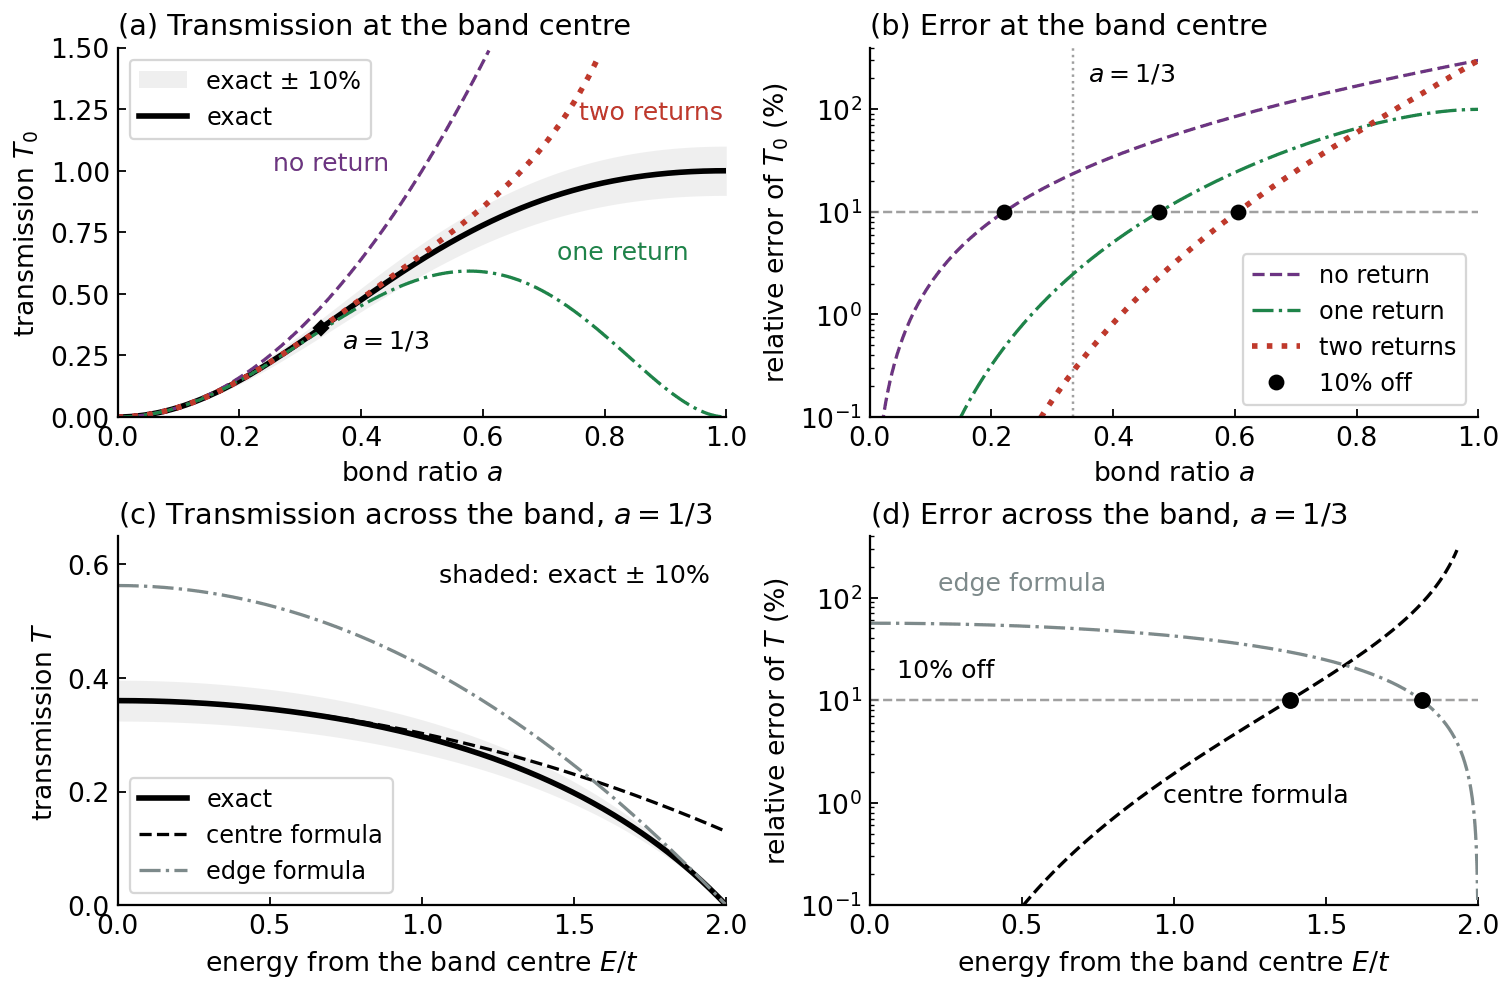

Light meeting a glass surface head-on is transmitted with probability $4n/(1+n)^2$, where $n$ is the ratio of the two refractive indices. An electron in a chain of identical atoms, with one orbital each and one weakened bond, obeys the same law at the band centre. If the weak bond has $a$ times the normal hopping $t$, just replace $n$ by $a^2$.

So panel (a) also describes a single glass surface. Air and glass have $n=1/1.5$, which corresponds to $a\approx0.82$. Read the black curve there: what it lacks to reach 1 is the 4% that the surface reflects. A shop window has two such surfaces, front and back, and both add to the faint reflection you see.

The useful approximations differ, though. For a weak bond the simple formula is $T_0\approx4a^2$, which ignores amplitude that crosses the bond and comes back. In panel (b) its error reaches 10% at $a\approx0.22$, or $n\approx0.05$. Light would need an index ratio of about 20 to get there, so the formula is no use for glass. Counting two returns extends the 10% range to $a\approx0.60$; the green curve shows how much of that gain the first return already brings. At the glass surface's $a$, green and red meet, and both are badly wrong. Successive returns alternate in sign and shrink by a factor $a^2$ each time, so near $a=1$ they hardly shrink at all.

Energy brings a second difference. If the indices don't depend on colour, neither does the transmission of the glass surface. In the chain, the electron's velocity falls to zero at the band edge, and the transmission falls with it. For $a=1/3$, with $E$ measured from the band centre, two simple formulas share the work:

- **Centre:** $T\approx0.36\,(1-0.16\,E^2/t^2)$, within 10% up to $E\approx1.4t$.
- **Edge:** $T\approx0.56\,(1-E^2/4t^2)$, within 10% from $E\approx1.8t$ to the edge at $2t$.

Between the two black points in panel (d), neither is good enough. Where the curves cross, you can read the largest error you would accept by always choosing the better one.